Sidewall ion dose and the depth of passivation breakdown: the assumption of a vertical wall

1. Premises

Notation: e is the elementary charge, k Boltzmann's constant, U the sheath voltage, Ti the transverse ion temperature, and χ = eU/(kTi). Depth z runs down from the trench opening. The coordinate x runs across the trench from one edge of the opening. "Mouth" means the limit z → 0.

P1. The trench is infinitely long and symmetric, with opening width w and depth D. Any mask counts as part of the wall. The profile is held fixed, so dose is flux times exposure time, and dose ratios equal flux ratios.

P2. Singly charged ions of mass M cross the opening with uniform flux Γ₀, the flux that an open, flat floor would receive. Their transverse velocities are Maxwellian at Ti. With U ≫ kTi/e, the thermal part of the vertical energy is dropped, and each ion has the vertical speed v = √(2eU/M).

P3. Inside the trench there are no fields and no collisions. An ion flies straight and is removed where it first strikes.

P4. Passivant is deposited at a rate S per unit wall area. Each ion striking the wall removes Y units of it. S and Y are independent of depth, wall angle and impact angle. Under a wall ion flux Γw the film grows at the net rate S − YΓw. Breakdown means YΓw > S: any initial film is then consumed in a finite time.

P5. The walls are vertical.

P5 is the assumption under study. P1 to P4 are kept throughout.

2. Result for a vertical wall

Take the wall at x = 0. Define the slope of a trajectory as s = −vx/v, with vx the velocity across the trench, so that s > 0 points toward this wall. Motion along the trench changes neither x nor z. The Maxwellian factor exp(−M vx²/(2kTi)) gives the normalised slope distribution

f(s) = √(χ/π) exp(−χs²).   (1)

The mass has cancelled. The rms slope is 1/√(2χ).

An ion entering at x₀ follows x = x₀ − sz and meets the wall at z = x₀/s. A wall strip dz is therefore fed by a strip dx₀ = s dz of the opening. That strip exists if 0 < x₀ < w, that is, if 0 < s < w/z. Write G = Γw/Γ₀, and G₀ for its value on a vertical wall. Summing over slopes,

G₀ = ∫ s f(s) ds,  from s = 0 to w/z.   (2)

The integral is elementary:

G₀ = √(kTi/(4πeU)) [1 − exp(−eUw²/(kTi z²))].   (3)

Abbreviations:

g = 1/√(4πχ),  L = w√χ,  a = L/z,  H₀(a) = 1 − exp(−a²).

Then G₀ = gH₀(a). The wall flux starts from the plateau gΓ₀ for z ≪ L and falls as 1/z² for z ≫ L.

The reference in (3) is the entering flux. The mean flux Γf on the floor of the trench follows by subtracting the loss to both walls: wΓf = wΓ₀ − 2Γ₀∫G₀ dz, from z = 0 to D. With A = L/D, integration by parts gives ∫H₀ dz = D[1 − exp(−A²)] + √π L erfc A. Since 2gL = w/√π,

Γf/Γ₀ = erf A − [1 − exp(−A²)]/(√π A).   (4)

The wall flux relative to the mean floor flux is (3) divided by (4).

For the breakdown range, define the reduced supply

r = S/(YΓ₀g).

By P4, breakdown requires H₀ > r. H₀ decreases with depth from 1 at the mouth. For r ≥ 1 the whole wall stays passivated. For r < 1 breakdown covers 0 < z < z₀, cut off at the floor if z₀ > D, with

z₀ = L/a₀,  a₀ = √(−ln(1 − r)).   (5)

3. Where P5 enters

Tilt each wall by an angle θ from the vertical and put t = tan θ. Convention: θ > 0 narrows the trench downward, and θ < 0 is a re-entrant profile. The walls lie at x = tz and x = w − tz. For θ > 0 require D < w/(2t), so that they do not meet above the floor.

The cross-section is convex for either sign of θ. A straight path from the opening to a wall point therefore stays inside the trench, and the opposite wall does not intercept it.

The ion now meets the wall at z = x₀/(s + t). Three steps leading to (2) change.

(i) Projection. The feeding strip has width (s + t) dz in place of s dz.

(ii) Window. The admitted slopes are −t < s < w/z − t in place of 0 < s < w/z.

(iii) Area. The wall strip has width dz/cos θ in place of dz.

Hence

G = cos θ ∫ (s + t) f(s) ds,  from s = −t to w/z − t.   (6)

Substitute y = (s + t)√χ and define the reduced taper

τ = t√χ = tan θ · √(eU/(kTi)).

The limits become 0 and a:

G = g cos θ · H(a, τ),
H(a, τ) = 2∫ y exp(−(y − τ)²) dy,  from y = 0 to a.   (7)

The taper has shifted the centre of the Gaussian from 0 to τ. To integrate, split the factor y into (y − τ) + τ. The first part gives exponentials and the second gives error functions:

H(a, τ) = exp(−τ²) − exp(−(a − τ)²) + √π τ [erf τ + erf(a − τ)].   (8)

At τ = 0 this returns H₀. The integrand in (7) is positive, so H rises with a at any τ. The wall flux thus still decreases with depth, and a breakdown zone is still a single interval starting at the mouth.

4. The first correction

Expand the Gaussian in (7):

exp(−(y − τ)²) = exp(−y²) [1 + 2yτ + (2y² − 1)τ² + …].

Integrating term by term,

H = H₀ + τH₁ + τ²H₂ + …,
H₁(a) = √π erf a − 2a exp(−a²),
H₂(a) = 1 − (1 + 2a²) exp(−a²).   (9)

The area factor is cos θ = 1 − τ²/(2χ) + …, so (iii) has no first-order part. Using gτ = t/(2√π), the flux to first order is G₀ + G₁, with

G₁ = t [(1/2) erf a − a exp(−a²)/√π].   (10)

The two terms can be traced in (6).

• The first comes from (i). The fraction of ions with slopes in the window is (1/2) erf a, and each gains t in its rate of approach to the wall.

• The second comes from the upper edge of the window in (ii). That edge moves down by t, and the integrand there is (w/z) f(w/z) = a exp(−a²)/√π.

• The lower edge gives no first-order term, because the integrand vanishes there.

Depth dependence. From the expansion, G₁/G₀ = τH₁/H₀ = 2τ⟨y⟩, where ⟨y⟩ is the mean of y with weight y exp(−y²) on 0 < y < a. The correction therefore has the sign of θ. Raising a adds weight above the existing mean, so ⟨y⟩ grows with a. The relative correction is thus largest at the mouth, and it falls to 4aτ/3 for a ≪ 1. At the mouth,

G₁ = t/2,  G₁/G₀ = √π τ = tan θ · √(πeU/(kTi)).   (11)

The expansion parameter is τ. A small angle alone does not justify P5 at the mouth: the condition is |tan θ| ≪ √(kTi/(eU)). The large χ demanded by P2 makes this condition stricter.

To all orders in τ, the mouth value follows from (8) with a → ∞:

G(mouth) = g cos θ [exp(−τ²) + √π τ (1 + erf τ)].   (12)

For θ > 0 and τ → ∞ this tends to sin θ, the projection of a parallel beam. The limit is also a lower bound. At the mouth, (6) is cos θ times the mean of max(s + t, 0), which is at least the mean of s + t, namely t. Narrowing the beam sends (3) to zero, but it leaves at least Γ₀ sin θ at the mouth of a tapered wall.

5. Shift of the breakdown range

The lower end z_b of the breakdown zone solves

cos θ · H(L/z_b, τ) = r.   (13)

To first order in τ this reads

H₀(a) + τH₁(a) = r.   (14)

Put a = a₀ + δa and linearise. The slope of H₀ at a₀ is 2a₀ exp(−a₀²) = 2a₀(1 − r), so δa = −τH₁(a₀)/(2a₀(1 − r)). Since z = L/a, the shift δz = z_b − z₀ obeys δz/z₀ = −δa/a₀:

δz/z₀ = Kτ,  K = H₁(a₀)/(2a₀²(1 − r)).   (15)

K is positive, so a narrowing taper extends breakdown downward and a re-entrant wall shortens the zone.

The step to (15) replaces exp(−a²) by its tangent. Besides |δz| ≪ z₀, it presumes a small change in a²:

ε = 2a₀|δa| = |τ| H₁(a₀)/(1 − r) ≪ 1.   (16)

As r → 1 at fixed τ ≠ 0, ε diverges, and (13) or (14) has to be solved as it stands.

For r > 1 a vertical wall has no breakdown zone, but a taper can open one. The threshold θ_c is the angle at which (12) reaches gr. To first order, 1 + √π τ = r, or

tan θ_c = 2g(r − 1).   (17)

6. Size for Cl₂⁺ ions in an isolation trench

Take Cl₂⁺ ions at U = 50 V. By (1) their mass does not enter. The following are assumed parameters of a model trench, and all results below are the model's:

• transverse ion temperature kTi = 0.5 eV
• opening w = 20 nm and depth D = 300 nm
• taper θ = 1°
• yield Y = 0.1 and supply S/Γ₀ = 0.002

These give χ = 100, g = 0.0282, L = 200 nm, r = 0.709 and τ = 0.175. The tapered walls would meet at a depth of 573 nm, below the floor, as Section 3 requires. With vertical walls, (4) gives a mean floor flux of 0.351 Γ₀.

Wall flux. G₀ is from (3), G₁ from (10), and G from (7) and (8).

z (nm) | G₀ | G₁ | G₁/G₀ (%) | G₀ + G₁ | G
mouth | 0.0282 | 0.00873 | 30.9 | 0.0369 | 0.0378
100 | 0.0277 | 0.00833 | 30.1 | 0.0360 | 0.0367
200 | 0.0178 | 0.00373 | 20.9 | 0.0216 | 0.0214
300 | 0.0101 | 0.00150 | 14.8 | 0.0116 | 0.0114

The first correction raises the dose by 30.9 % at the mouth and by 14.8 % at the foot of the wall. At the four depths listed, G₀ + G₁ departs from G by at most 2.2 %. At the mouth, the remainder G − G₀ − G₁ is 3.01 % of G₀, close to the second-order term τ² = 3.05 %.

By (11), the correction at the mouth reaches a tenth of G₀ at tan θ = g/5, or θ = 0.32°. For colder ions, with an assumed kTi = 0.1 eV and the same taper of 1°, the first correction at the mouth is 69 %, and (12) gives an increase of 84 %.

Breakdown depth. Return to kTi = 0.5 eV. Equation (5) gives a₀ = 1.11 and z₀ = 180 nm, and (15) gives K = 1.28. The table adds three further assumed tapers. The two percentage columns give the change of the mouth flux relative to a vertical wall.

θ (°) | τ | change by (11) (%) | change by (12) (%) | z_b by (15) (nm) | z_b by (13) (nm)
−0.5 | −0.0873 | -15.5 | -14.7 | 160 | 156
0 | 0 | 0 | 0 | 180 | 180
0.5 | 0.0873 | 15.5 | 16.2 | 200 | 197
1 | 0.175 | 30.9 | 33.9 | 220 | 210
1.5 | 0.262 | 46.4 | 53.1 | 240 | 220

At θ = 1° the linear shift is 40 nm, or 22 % of z₀. Equation (13) gives 30 nm, or 17 %. Here ε = 0.55, more than one half, so (16) is poorly met. Solving (14) without linearising in depth gives z_b = 212 nm, against 210 nm from (13). Most of the overshoot of (15) thus comes from the linearisation in depth, and the smaller part from truncating the flux at first order.

How far does a small taper move the wall flux, and with it the end of the breakdown zone? The figure shows G against depth at U = 50 V, kTi = 0.5 eV and w = 20 nm, with breakdown wherever a curve lies above S/(YΓ₀) = 0.020. A taper of 1° raises the flux at every depth, closely followed by G₀ + G₁, and moves the crossing from 180 nm to 210 nm, while a re-entrant wall at −0.5° lowers the flux and ends the zone at 156 nm.

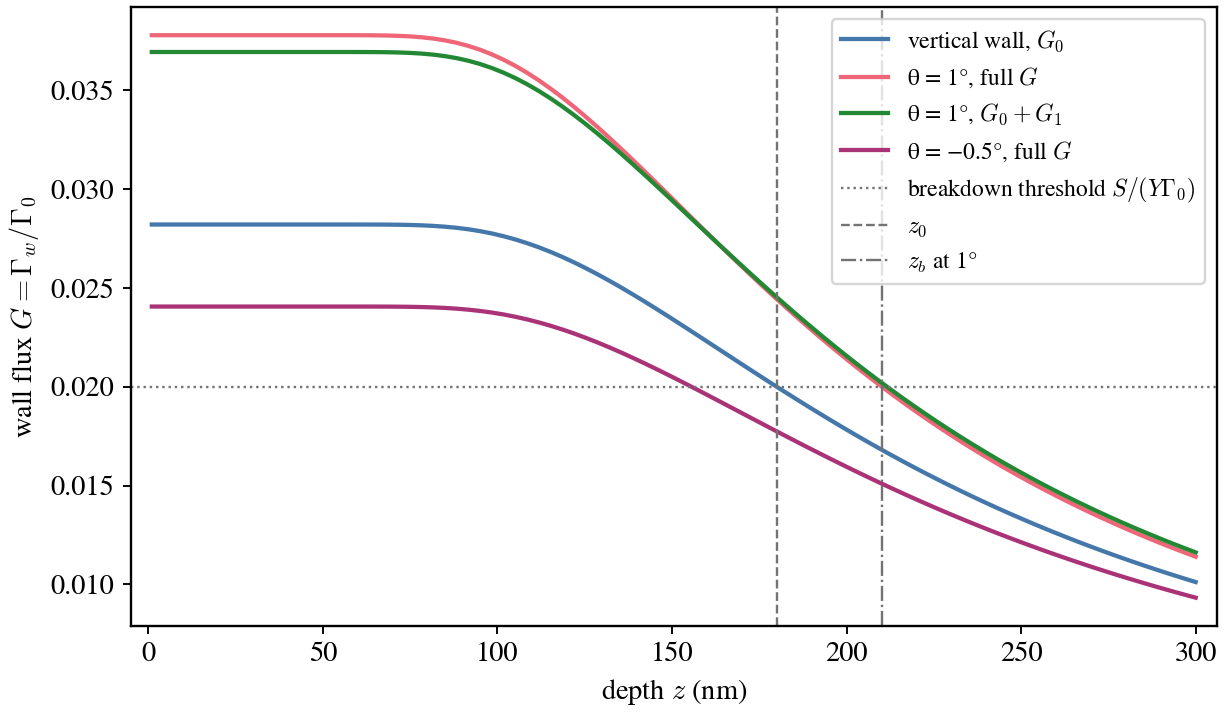

Onset of breakdown. Raise the supply to an assumed S/Γ₀ = 0.003, so that r = 1.06. Since r > 1, a vertical wall stays passivated at every depth. Equation (17) puts the threshold at θ_c = 0.205°, and (12) puts it at 0.201°. The taper of 1° exceeds both. Equation (13) then gives breakdown from the mouth down to 147 nm, about half the depth of the trench.